# A force from nowhere

Picture two wells holding four electrons, in a one-dimensional model that repeats every 10 bohr. We slide both wells sideways together, carrying the electrons' orbitals along unchanged. Nothing physical depends on where we stop, so the exchange energy, a quantum correction to the electrons' repulsion, should stay constant. The computer, however, samples products of orbitals on a grid of points, and the wells move relative to those points.

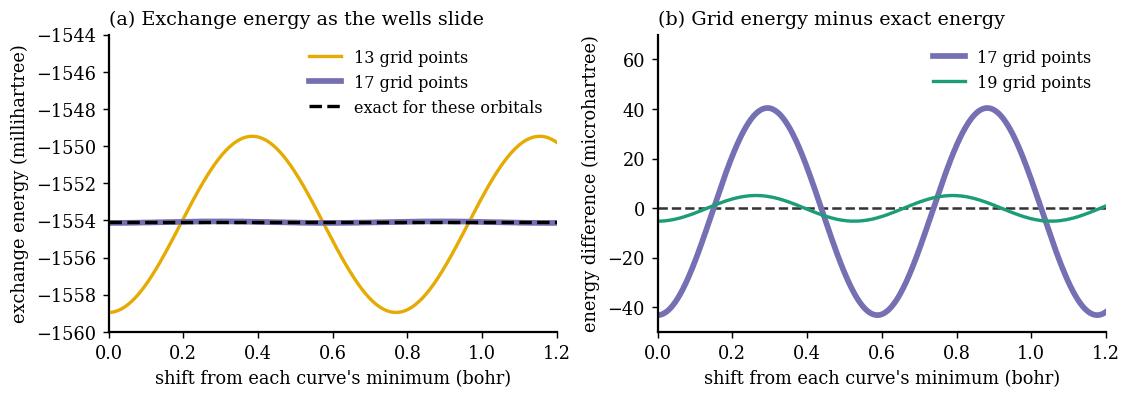

Start on the left. The dashed line is the exact answer for these orbitals, and it is flat. The yellow curve is the same energy computed with 13 grid points. Products of orbitals contain finer ripples than the orbitals themselves, and 13 points mistake some of these for coarser ripples. How much harm that does depends on where the wells sit between the points.

After one grid spacing, the wells meet the grid in the same way again. That spacing is $10/13 \approx 0.77$ bohr. Find the second yellow valley and check.

## Reading the force

A slope in energy means a force. Here, any slope is a false force, pushing the whole system along an empty direction. How strong does it get?

The yellow curve is a sine wave about a constant level. If $H$ is its height from valley to peak and $P$ its period, its steepest slope is

$$F_{\max}=\frac{\pi H}{P}.$$

Read $H$ from the left axis and put in $P=0.77$ bohr. You should get close to 40 millihartree per bohr.

Now, where does this happen? Put your finger on the steepest part of the first yellow climb, and look at what else passes through there. The dashed line! Almost exactly where the energy is right, the force is at its worst. In the valley it's the other way round: the energy is badly off, yet the false force vanishes. One good energy at one position therefore tells you very little about the force.

## Four more points

With 17 points, the purple curve on the left looks flat. Go to the right panel, where the exact energy has been subtracted and the unit is a thousand times smaller. Subtracting a constant leaves every slope alone, so our formula still works.

Take the new height from the purple curve, and $P=10/17\approx0.59$ bohr. The false force comes out a little under half a millihartree per bohr, nearly ninety times weaker than before.

The energy swing has shrunk even more, by a factor of about 110. The force lags behind because a finer grid also packs its waves closer together: each remaining bump is lower, but it has less room in which to rise.